Build-up of an impurity that floats on the growth surface: sodium in Al₂O₃ grown by atomic layer deposition

1. What I count, and the premises

A contaminated source delivers sodium to an Al₂O₃ film during growth. Part of the sodium on the surface is overgrown in each cycle, and the rest moves up with the surface. I want the amount buried in each cycle and the depth profile that follows.

I count sodium atoms per unit area of a flat film, whatever their charge or bonding. The cycles are numbered n = 1, 2, 3, … My symbols are:

S_n = amount on the surface at the end of cycle n (the surface inventory)
b_n = amount buried during cycle n
a = amount added to the surface in each cycle
f = fraction of the surface inventory buried in each cycle
g = thickness grown in each cycle

The premises are:

(P1) Each cycle first adds the amount a to the surface. This is the amount that sticks, so sodium that returns to the gas during the dose is not part of a.
(P2) After the addition, the fraction f of everything on the surface is buried. Newly arrived and older atoms are buried with the same fraction, and f does not depend on the inventory. I take 0 < f < 1.
(P3) Sodium that is not buried stays on the surface until the next cycle. None desorbs.
(P4) Buried sodium stays in the slice of film in which it was buried.
(P5) The values a, f and g are the same in every cycle.
(P6) The starting surface carries no sodium, so S_0 = 0.

I write q = 1 − f for the fraction that floats on. From 0 < f < 1 it follows that 0 < q < 1.

2. The balance of one cycle

Cycle n begins with the inventory S_(n−1). By P1 the surface then holds S_(n−1) + a. By P2 the buried part is

b_n = f (S_(n−1) + a).   (1)

By P3 the remainder is the new inventory:

S_n = q (S_(n−1) + a).   (2)

The sum of (1) and (2) is b_n + S_n = S_(n−1) + a, because f + q = 1. Every atom present after the dose is therefore either buried or still on the surface.

3. Solving for the inventory

I first look for an inventory S* that a cycle leaves unchanged. Setting S_n = S_(n−1) = S* in (2) gives

S* = q (S* + a), so S* (1 − q) = q a, so S* = a q/f.   (3)

Subtracting S* = q (S* + a) from (2) removes the constant term:

S_n − S* = q (S_(n−1) − S*).   (4)

Each cycle multiplies the distance from S* by q. After n cycles,

S_n − S* = q^n (S_0 − S*).

With S_0 = 0 from P6 this becomes

S_n = S* (1 − q^n) = (a q/f)(1 − q^n).   (5)

Since 0 < q < 1, the power q^n falls to zero as n grows. The inventory rises from zero and approaches S*.

4. The amount buried in cycle n

I put (5), taken at n − 1, into (1):

b_n = f a + f (a q/f)(1 − q^(n−1))
= a f + a q − a q^n
= a (f + q) − a q^n.

With f + q = 1 the result is

b_n = a [1 − (1 − f)^n].   (6)

For n = 1 this gives b_1 = f a, as it must, since the first cycle has just the fresh dose to bury from. For large n it gives b_n → a: in the steady state each cycle buries as much as it receives. The plateau value a does not contain f. The buried fraction sets how many cycles the approach to the plateau takes, the supply sets the plateau itself, and by (5) the floating amount depends on both.

5. The same result from the fate of one dose

I can check (6) without the inventory. Take the dose that arrives in cycle k. To be buried in cycle n ≥ k, an atom of this dose has to escape burial n − k times and then be buried. The fraction of the dose that does so is f q^(n−k). Cycle n collects such contributions from all doses up to its own:

b_n = Σ_(k=1…n) a f q^(n−k) = a f Σ_(j=0…n−1) q^j.

The geometric sum is (1 − q^n)/(1 − q) = (1 − q^n)/f, and (6) follows again.

This form also covers a supply that changes from cycle to cycle. With a_k for the dose of cycle k, and with the other premises kept,

b_n = f Σ_(k=1…n) q^(n−k) a_k.   (7)

The weight f q^j is the share of a dose buried j cycles after its arrival. The weights sum to f/(1 − q) = 1, so each dose is buried completely in the end if growth continues. The mean delay between arrival and burial, in cycles, is

Σ_(j=0…∞) j f q^j = f q/(1 − q)² = q/f.   (8)

Here I used Σ j q^j = q/(1 − q)², which comes from differentiating Σ q^j = 1/(1 − q) with respect to q and multiplying by q. The steady inventory (3) is thus the supply per cycle times the mean delay in cycles.

6. From cycle number to depth

I measure height z upward from the substrate. After n cycles the upper face of the film is at

z_n = n g.

By P4, the sodium buried in cycle n lies in the slice between z_(n−1) and z_n. Its mean concentration in that slice is c_n = b_n/g.

The amount by which cycle n falls short of the plateau is, from (6),

a − b_n = a q^n = a exp(n ln q).

Replacing n by z_n/g gives

a − b_n = a exp(−z_n/λ), with λ = −g/ln(1 − f).   (9)

The logarithm is negative because 0 < 1 − f < 1, so λ is positive. The concentration profile, with each slice labelled by its upper face, is

c_n = (a/g)[1 − exp(−z_n/λ)].   (10)

The length λ is the decay length of the deficit: over a height λ, the distance from the plateau falls by a factor e.

The label of the slice affects the prefactor but not λ. If I label the slice by its middle, z = (n − 1/2) g, then q^n = q^(1/2) q^(n−1/2), and the deficit is a q^(1/2) exp(−z/λ).

7. Bounds on the decay length

I want to see how λ compares with the simpler length g/f. The logarithm can be written as an integral:

−ln q = ∫ dt/t, taken from t = q to t = 1.

Inside this interval 1/t lies between 1 and 1/q, and the interval has the length 1 − q = f. Hence

f < −ln q < f/q.

Taking reciprocals reverses the inequalities, and multiplying by g gives

g (1 − f)/f < λ < g/f.   (11)

Multiplying (11) by f/g shows that λ f/g lies between 1 − f and 1. It tends to 1 as f → 0, so λ approaches g/f in that limit.

The lower bound has a direct meaning. By (8) it is the mean delay q/f times the growth per cycle, which is the mean height that an atom rises with the surface before burial.

8. Sodium balance of the whole film

Adding b_k + S_k = S_(k−1) + a over the cycles 1 to n makes the intermediate inventories cancel. With S_0 = 0 this leaves

Σ_(k=1…n) b_k = n a − S_n.   (12)

The film contains everything supplied except what still floats. Dividing by the thickness n g gives the mean concentration in the film:

c_mean = (a/g)[1 − (q/(n f))(1 − q^n)].   (13)

The deficit near the substrate can be summed as well:

Σ_(n=1…∞) (a − b_n) = a Σ_(n=1…∞) q^n = a q/f = S*.   (14)

The sodium missing from the lower part of the film is therefore equal to the steady inventory on top of it.

9. What happens when the source is cleaned

Suppose the contaminated source is used for N cycles and growth then continues with a = 0, at the same f and g. From (2) with a = 0, the inventory after m clean cycles is S_(N+m) = q^m S_N. From (1), the m-th clean cycle buries

b_(N+m) = f q^(m−1) S_N.

I insert S_N from (5):

b_(N+m) = f q^(m−1) (a q/f)(1 − q^N) = a q^m (1 − q^N) = q^m b_N.   (15)

The sodium in the film does not stop at the height where the supply stopped. It decays above that height as exp(−m g/λ), with the same λ that governed the rise. Summed over all m ≥ 1, the tail contains a (q/f)(1 − q^N) = S_N, which is the inventory that was floating when the source was cleaned.

I can also ask how many clean cycles bring the buried amount down to a chosen fraction θ of the plateau a, with 0 < θ < 1 − q^N. The condition is

q^m (1 − q^N) ≤ θ.

I take logarithms and divide by ln q, which is negative and so reverses the inequality:

m ≥ ln[θ/(1 − q^N)]/ln q.   (16)

The smallest integer m that satisfies (16) is the required number of clean cycles.

10. The order of addition and burial

P1 and P2 fix an order: first addition, then burial. I check what the opposite order does. If burial comes first, cycle n buries b′_n = f S′_(n−1) and ends with S′_n = q S′_(n−1) + a. The unchanged inventory is now a/f, and the steps of section 3 give

S′_n = (a/f)(1 − q^n), b′_n = a (1 − q^(n−1)).

The buried amount is that of (6), delayed by one cycle. The plateau a and the decay length λ are unchanged. The inventory at the end of a cycle is larger than in (5) by the factor 1/q, because it is counted after the dose instead of after the burial.

11. Obtaining f from two slices

The supply a can be eliminated if the buried amounts in cycles n and 2n are known. Since 1 − q^(2n) = (1 − q^n)(1 + q^n), their ratio is

r = b_(2n)/b_n = 1 + q^n.

It follows that

f = 1 − (r − 1)^(1/n), λ = −n g/ln(r − 1).   (17)

The ratio lies between 1 and 2. A common calibration factor in both amounts cancels in r, so relative amounts suffice for f and λ.

12. Numerical illustration: sodium in a growing Al₂O₃ film

I take a model Al₂O₃ film grown for N = 100 cycles from a source contaminated with sodium. The assumed parameters are a supply a = 10¹⁰ cm⁻² per cycle, a buried fraction f = 0.04 and a growth per cycle g = 0.1 nm. The results below belong to this model.

The fraction that floats on is q = 0.96. From (9) the decay length is

λ = −g/ln(1 − f) = 2.45 nm,

which corresponds to 24.5 cycles. The bounds (11) are 2.40 nm and 2.50 nm, and λ lies between them. The film is 10 nm thick, or 4.08 decay lengths.

The plateau concentration is a/g = 1.00 × 10¹⁸ cm⁻³. Equations (5) and (10) give the build-up:

Cycle 1: concentration 4.00 × 10¹⁶ cm⁻³, floating inventory 9.60 × 10⁹ cm⁻²
Cycle 25: concentration 6.40 × 10¹⁷ cm⁻³, floating inventory 1.54 × 10¹¹ cm⁻²
Cycle 100: concentration 9.83 × 10¹⁷ cm⁻³, floating inventory 2.36 × 10¹¹ cm⁻²

The steady inventory from (3) is S* = 2.40 × 10¹¹ cm⁻², which is 24 times the supply of one cycle.

Over the 100 cycles the source supplies N a = 1.00 × 10¹² cm⁻². By (12) the film holds 7.64 × 10¹¹ cm⁻² of this, and the rest floats. The mean concentration (13) is 7.64 × 10¹⁷ cm⁻³.

Now the source is cleaned and growth continues with the same f and g. I ask when the newly grown film contains no more than the fraction θ = 0.01 of the plateau concentration. The right side of (16) is 112.4, so 113 clean cycles are needed. They add 11.3 nm of film, more than the thickness grown with the contaminated source. After them, the surface still carries 2.34 × 10⁹ cm⁻² of sodium.

How does the buried fraction f shape the sodium profile before and after the source is cleaned? The plot shows the concentration in the slice grown in cycle n for three values of f, with a = 10¹⁰ cm⁻² per cycle, g = 0.1 nm and N = 100 held fixed. With a larger f the concentration approaches the common plateau a/g in fewer cycles, and it also falls off faster once the source is clean.

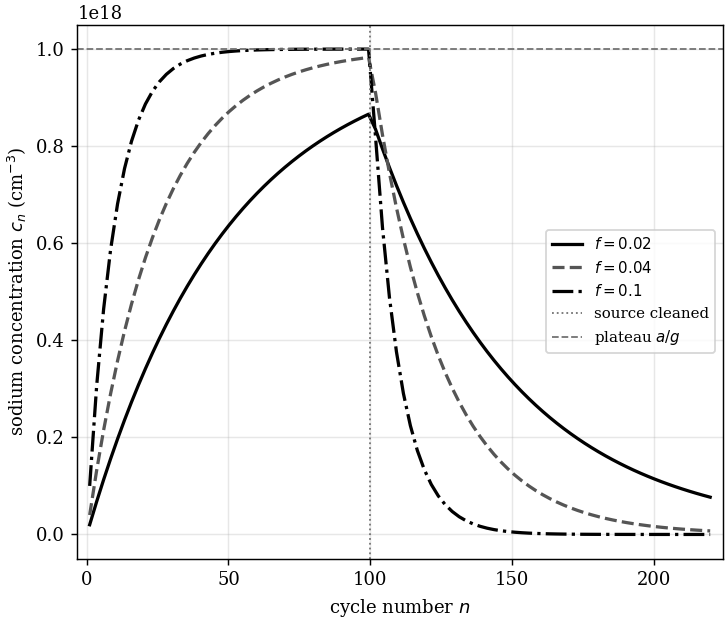

